# Where does the $(Z\alpha)^6$ term of the Dirac hydrogenic levels come from, and what is lost by stopping there?

I would like to derive the expansion of the Dirac energy of a one-electron ion through order $(Z\alpha)^6$, starting from the radial equations and with the intermediate algebra shown. For which values of $Z\alpha$ does the series converge? Can the truncation error be bounded without summing the rest of the series, and how large is it for hydrogen-like lead, Pb$^{81+}$?

---

## Answer

The plan is to obtain the energy in closed form, expand it, locate its singularities in the complex plane of $(Z\alpha)^2$, and turn that information into a two-sided bound on the remainder.

### Premises and notation

1. One electron of mass $m$ obeys the Dirac equation in the Coulomb field of a fixed point charge $Ze$. The model contains no nuclear size, no recoil and no quantised radiation field.
2. The energy $E$ includes the rest energy. I write $\varepsilon=E/mc^2$ and seek normalisable states with $-1<\varepsilon<1$.
3. The Dirac quantum number is $\kappa=-(j+\tfrac12)$ for $j=l+\tfrac12$ and $\kappa=+(j+\tfrac12)$ for $j=l-\tfrac12$, where $l$ is the orbital quantum number of the large component. Its modulus is $k=|\kappa|$.
4. With $\alpha$ the fine-structure constant, the coupling $x=Z\alpha$ satisfies $0<x<k$. Of the two power laws that the radial equations allow at the origin, the less singular one is taken as the boundary condition.

Let $\rho$ be the distance from the nucleus in units of $\hbar/mc$, so that the potential energy is $-x/\rho$ in units of $mc^2$. Let $P$ and $Q$ be the large and small radial functions, each multiplied by $\rho$. The radial Dirac equations are then

$$
\begin{aligned}
P'&=-\frac{\kappa}{\rho}P+\Big(1+\varepsilon+\frac{x}{\rho}\Big)Q,\\
Q'&=\frac{\kappa}{\rho}Q+\Big(1-\varepsilon-\frac{x}{\rho}\Big)P.
\end{aligned}\tag{1}
$$

### Step 1: the energy in closed form

At large $\rho$, equations (1) reduce to $P''=\lambda^2P$ with $\lambda=\sqrt{1-\varepsilon^2}$. Factor out the decaying exponential and write

$$
P=e^{-\lambda\rho}\sum_{\nu\ge0}P_\nu\,\rho^{\gamma+\nu},\qquad
Q=e^{-\lambda\rho}\sum_{\nu\ge0}Q_\nu\,\rho^{\gamma+\nu}.
$$

Define $\mu=\lambda/(1+\varepsilon)$ and $S_\nu=\lambda P_\nu+(1+\varepsilon)Q_\nu$, with $S_{-1}=0$. Since $\lambda\mu=1-\varepsilon$, we have $\mu S_\nu=(1-\varepsilon)P_\nu+\lambda Q_\nu$. Comparing the coefficients of $\rho^{\gamma+\nu-1}$ in (1) therefore gives

$$
\begin{aligned}
(\gamma+\nu+\kappa)P_\nu-xQ_\nu&=S_{\nu-1},\\
xP_\nu+(\gamma+\nu-\kappa)Q_\nu&=\mu S_{\nu-1}.
\end{aligned}\tag{2}
$$

For $\nu=0$ this system is homogeneous, and a nonzero solution requires its determinant $\gamma^2-\kappa^2+x^2$ to vanish. Premise 4 selects the positive root,

$$
\gamma=\sqrt{k^2-x^2}.
$$

For $\nu\ge1$ the determinant is $\nu(2\gamma+\nu)$, which is positive, and the solution is

$$
P_\nu=\frac{\gamma+\nu-\kappa+x\mu}{\nu(2\gamma+\nu)}\,S_{\nu-1},\qquad
Q_\nu=\frac{(\gamma+\nu+\kappa)\mu-x}{\nu(2\gamma+\nu)}\,S_{\nu-1}.
$$

When these are combined into $S_\nu$, the terms in $\kappa$ cancel:

$$
S_\nu=\frac{2\,[\lambda(\gamma+\nu)-x\varepsilon]}{\nu(2\gamma+\nu)}\,S_{\nu-1}.\tag{3}
$$

This is the recurrence of a confluent hypergeometric series,

$$
\sum_\nu S_\nu\rho^\nu=S_0\;{}_1F_1\big(\gamma+1-x\varepsilon/\lambda;\;2\gamma+1;\;2\lambda\rho\big).
$$

Unless it terminates, this function grows as $e^{2\lambda\rho}$ times a power of $\rho$, which overwhelms the prefactor $e^{-\lambda\rho}$. A normalisable state therefore needs a first index $n_r$ at which $S_{n_r}=0$. If $n_r\ge1$, equation (3) gives

$$
\lambda(n_r+\gamma)=x\varepsilon.\tag{4}
$$

If $n_r=0$, the condition $S_0=0$ means $Q_0/P_0=-\mu$, whereas (2) gives $Q_0/P_0=(\gamma+\kappa)/x$. Because $\gamma<k$ and $\mu>0$, the two are compatible for negative $\kappa$ and incompatible for positive $\kappa$. For $\kappa=-k$ they give

$$
\mu^2=\frac{1-\varepsilon}{1+\varepsilon}=\frac{(k-\gamma)^2}{x^2}=\frac{k-\gamma}{k+\gamma}.
$$

Hence $\varepsilon=\gamma/k$ and $\lambda=x/k$, so (4) holds in this case too.

Equation (4) shows that $\varepsilon>0$. Square it, insert $\lambda^2=1-\varepsilon^2$, and define the principal quantum number $n=n_r+k$. The result is

$$
\varepsilon=\left[1+\frac{x^2}{(n-k+\gamma)^2}\right]^{-1/2}.\tag{5}
$$

The sign of $\kappa$ does not appear in (5). The levels $2s_{1/2}$ and $2p_{1/2}$, which share $n=2$ and $k=1$, thus coincide at every order of the expansion.

### Step 2: the expansion

Introduce

$$
y=\frac{x^2}{n^2},\qquad r=\frac{n}{k},\qquad d=\frac{k-\gamma}{n}=\frac{1-\sqrt{1-r^2y}}{r}.
$$

Equation (5) becomes

$$
\varepsilon=(1+w)^{-1/2},\qquad w=\frac{y}{(1-d)^2}.
$$

This is a chain of three binomial series. I carry them through $y^4$, one order beyond the one requested, because that term will control the error.

**The inner square root** gives

$$
d=\frac{r}{2}y+\frac{r^3}{8}y^2+\frac{r^5}{16}y^3+O(y^4),
$$

and therefore

$$
d^2=\frac{r^2}{4}y^2+\frac{r^4}{8}y^3+O(y^4),\qquad d^3=\frac{r^3}{8}y^3+O(y^4).
$$

**The denominator** expands as $(1-d)^{-2}=1+2d+3d^2+4d^3+O(d^4)$. Multiplying by $y$ and collecting powers,

$$
w=y+ry^2+\frac{r^3+3r^2}{4}y^3+\frac{r^5+3r^4+4r^3}{8}y^4+O(y^5).
$$

To the same order, its powers are

$$
w^2=y^2+2ry^3+\frac{r^3+5r^2}{2}y^4,\qquad w^3=y^3+3ry^4,\qquad w^4=y^4.
$$

**The outer square root** expands as

$$
\varepsilon=1-\frac12w+\frac38w^2-\frac{5}{16}w^3+\frac{35}{128}w^4+O(w^5).
$$

The coefficient of $y$ is $-\tfrac12$. That of $y^2$ is

$$
-\frac r2+\frac38=-\frac12\Big(r-\frac34\Big).
$$

That of $y^3$ receives one contribution from each of $w$, $w^2$ and $w^3$:

$$
-\frac{r^3+3r^2}{8}+\frac{3r}{4}-\frac5{16}=-\frac18\Big(r^3+3r^2-6r+\frac52\Big).
$$

Restoring $y=(Z\alpha)^2/n^2$ and $r=n/|\kappa|$ gives the requested expansion:

$$
\boxed{\begin{aligned}
\frac{E}{mc^2}={}&1-\frac{(Z\alpha)^2}{2n^2}-\frac{(Z\alpha)^4}{2n^4}\left[\frac{n}{|\kappa|}-\frac34\right]\\
&-\frac{(Z\alpha)^6}{8n^6}\left[\frac{n^3}{|\kappa|^3}+\frac{3n^2}{\kappa^2}-\frac{6n}{|\kappa|}+\frac52\right]+O\big((Z\alpha)^8\big).
\end{aligned}}\tag{6}
$$

The first two terms are the rest energy and the Bohr energy. The dependence on $j$ begins with the third term, whose ratio to the Bohr energy is $(Z\alpha)^2(n/|\kappa|-\tfrac34)/n^2$. For a given level, this relative correction grows as $Z^2$, and within a shell it is largest for $j=\tfrac12$.

For the rest of the argument put $u=x^2$ and define coefficients $a_p$ by

$$
\varepsilon=1-\sum_{p\ge1}a_pu^p.
$$

Equation (6) supplies $a_1$, $a_2$ and $a_3$. The coefficient of $y^4$ in $\varepsilon$ is

$$
-\frac{r^5+3r^4+4r^3}{16}+\frac{3(r^3+5r^2)}{16}-\frac{15r}{16}+\frac{35}{128},
$$

so that

$$
a_4=\frac{1}{16n^8}\Big(r^5+3r^4+r^3-15r^2+15r-\frac{35}{8}\Big).\tag{7}
$$

For $n=k$, equation (5) reduces to $\varepsilon=\sqrt{1-y}$, whose binomial series is $1-\tfrac12y-\tfrac18y^2-\tfrac1{16}y^3-\tfrac5{128}y^4-\dots$ Setting $r=1$ in (6) and (7) reproduces these four coefficients.

### Step 3: the radius of convergence

A Taylor series converges up to the nearest singularity in the complex plane. The square root $\gamma$ branches at $u=k^2$, but we must also exclude a closer singularity from the outer root in (5). Using $\gamma^2+u=k^2$, rewrite (5) as

$$
\varepsilon=\frac{n_r+\gamma}{N},\qquad N^2=n_r^2+k^2+2n_r\gamma.\tag{8}
$$

Cut the $u$ plane along the real axis from $k^2$ to $+\infty$. Off the cut, the principal root $\gamma=\sqrt{k^2-u}$ is analytic and has a positive real part. It follows that $\operatorname{Re}N^2\ge k^2$, so the principal root $N$ is analytic too, with $|N|\ge k$. Thus $\varepsilon(u)$ is analytic in the whole cut plane, and the radius of convergence in $u$ is at least $k^2$.

Differentiating (8) with $d\gamma/du=-1/(2\gamma)$ gives

$$
\frac{d\varepsilon}{du}=-\frac{k^2+n_r\gamma}{2\gamma N^3}.
$$

This diverges as $u\to k^2$, where $\gamma\to0$ and $N$ stays finite. The point $u=k^2$ is therefore a singularity, and the radius equals $k^2$. **The series converges for $Z\alpha<|\kappa|$ and diverges for $Z\alpha>|\kappa|$, whatever the value of $n$.** For $Z\alpha<1$ it converges for every bound level.

### Step 4: the sign and size of the remainder

Just above the cut, at $u=v+i0$ with $v>k^2$, the principal root is $\gamma=-is$ with $s=\sqrt{v-k^2}$. Define

$$
\sigma(v)=-\operatorname{Im}\varepsilon(v+i0).
$$

For $n_r=0$, equation (8) gives $\sigma=s/k$, which is positive. For $n_r\ge1$ it gives

$$
\sigma=|\varepsilon|\sin\Big(\theta_1-\frac{\theta_2}{2}\Big),\qquad
\theta_1=\arctan\frac{s}{n_r},\qquad
\theta_2=\arctan\frac{2n_rs}{n_r^2+k^2}.
$$

The arctangent is increasing and concave for positive argument, so $\theta_2<\arctan(2s/n_r)<2\theta_1$. The argument of the sine then lies between $0$ and $\pi/2$. Hence $\sigma(v)>0$ for every level.

Now apply Cauchy's formula to $[\varepsilon(u)-1]/u$, which is analytic in the cut plane because $\varepsilon(0)=1$. Take a contour that runs along both sides of the cut and closes on a large circle. The bound $|\varepsilon|\le(n_r+|\gamma|)/k$ makes this function fall off at least as fast as $|u|^{-1/2}$, so the circle contributes nothing in the limit. The same bound removes the contribution of a small circle around the branch point. The values on the two sides of the cut are complex conjugates, which leaves

$$
1-\varepsilon(u)=\frac{u}{\pi}\int_{k^2}^\infty\frac{\sigma(v)}{v\,(v-u)}\,dv.\tag{9}
$$

Insert the finite geometric identity

$$
\frac{1}{v-u}=\sum_{p=1}^{M}\frac{u^{p-1}}{v^p}+\frac{u^M}{v^M(v-u)}.
$$

Equation (9) becomes $1-\varepsilon=\sum_{p=1}^Ma_pu^p+R_M$, with

$$
a_p=\frac1\pi\int_{k^2}^\infty\frac{\sigma(v)}{v^{p+1}}\,dv,\qquad
R_M=\frac{u^{M+1}}{\pi}\int_{k^2}^\infty\frac{\sigma(v)}{v^{M+1}(v-u)}\,dv.
$$

Since $\sigma>0$, every $a_p$ is positive. Each term of the series lowers the energy, and **every truncation underestimates the binding energy** $W=mc^2(1-\varepsilon)$.

For $0<u<k^2<v$ we have

$$
\frac1v<\frac1{v-u}<\frac{1}{v}\,\frac{1}{1-u/k^2}.
$$

Using these inequalities in the integral for $R_M$ traps it between $a_{M+1}u^{M+1}$ and that same term divided by $1-u/k^2$. For the truncation (6), which has $M=3$,

$$
\boxed{a_4\,(Z\alpha)^8<R_3<\frac{a_4\,(Z\alpha)^8}{1-(Z\alpha/\kappa)^2}}\tag{10}
$$

with $a_4$ given by (7). This holds for every bound level under premises 1 to 4.

### Numerical illustration: Pb$^{81+}$

Take $Z$ = 82 and $mc^2$ = 510.999 keV. Then $Z\alpha$ = 0.5984 and $(Z\alpha)^2$ = 0.3581, so the series converges for all levels. The entries below belong to the point-nucleus Dirac model of the premises, and "error" means the closed form (5) minus the truncated series for $W$.

| Quantity | $1s_{1/2}$ | $2s_{1/2}$, $2p_{1/2}$ | $2p_{3/2}$ |
|---|---|---|---|
| $(n,k)$ | (1, 1) | (2, 1) | (2, 2) |
| $(Z\alpha)^2$ term of $W$ (eV) | 91484.7 | 22871.2 | 22871.2 |
| $(Z\alpha)^4$ term (eV) | 8189.3 | 2559.2 | 511.8 |
| $(Z\alpha)^6$ term (eV) | 1466.1 | 481.1 | 22.9 |
| Sum of the three terms (eV) | 101140.1 | 25911.4 | 23405.9 |
| $W$ from (5) (eV) | 101581.3 | 26059.8 | 23407.3 |
| **Error $mc^2R_3$ (eV)** | **441** | **148** | **1.37** |
| Lower bound from (10) (eV) | 328 | 110 | 1.28 |
| Upper bound from (10) (eV) | 511 | 171 | 1.41 |
| Error relative to $W$ (%) | 0.43 | 0.57 | 0.0058 |

All three errors lie inside their bounds. Within the $n=2$ shell, the error for $j=\tfrac12$ is 109 times that for $j=\tfrac32$, so little of it cancels in the fine-structure interval $E(2p_{3/2})-E(2p_{1/2})$. That interval is 2652.6 eV from (5) and 2505.5 eV from (6), a shortfall of 5.5 %.

For the ground state, $\varepsilon=\sqrt{1-u}$ gives all the coefficients:

$$
a_p=\frac{1}{(2p-1)\,4^p}\binom{2p}{p}.
$$

With these, the error is 2.6 eV after seven terms and 0.78 eV after eight. Stopping at $(Z\alpha)^6$ thus leaves the ground state of Pb$^{81+}$ underbound by 441 eV, and bringing the truncation error below 1 eV requires the series through $(Z\alpha)^{16}$.

How fast does the error of stopping at $(Z\alpha)^6$ grow with the nuclear charge, and how tightly does (10) enclose it? The plot shows $mc^2R_3$ against $Z$ for the levels of the table, together with the two bounds for the ground state, and marks lead at $Z$ = 82 and an error of 1 eV. At small $Z$ the errors grow as $Z^8$ and the bounds nearly coincide, whereas for $Z\alpha\to1$ the upper bound diverges while the ground-state error stays finite.

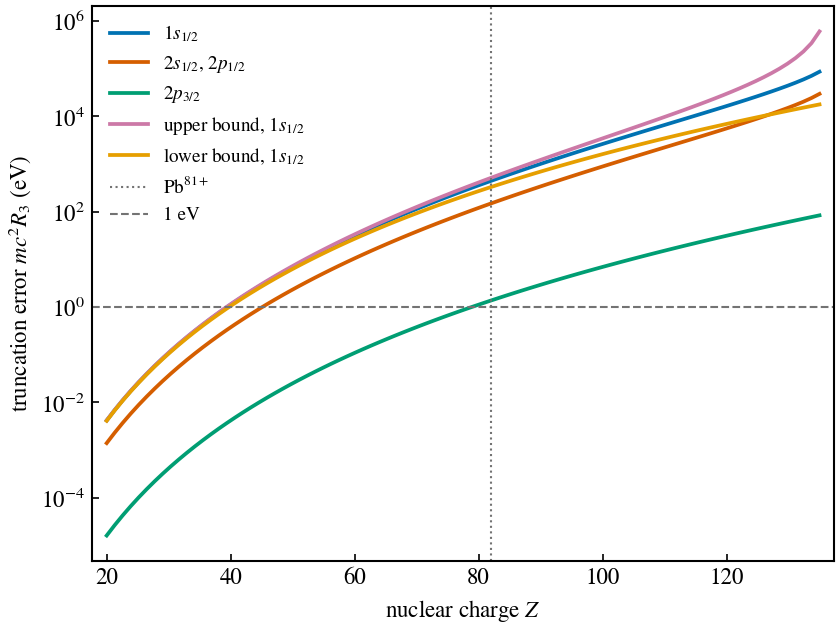

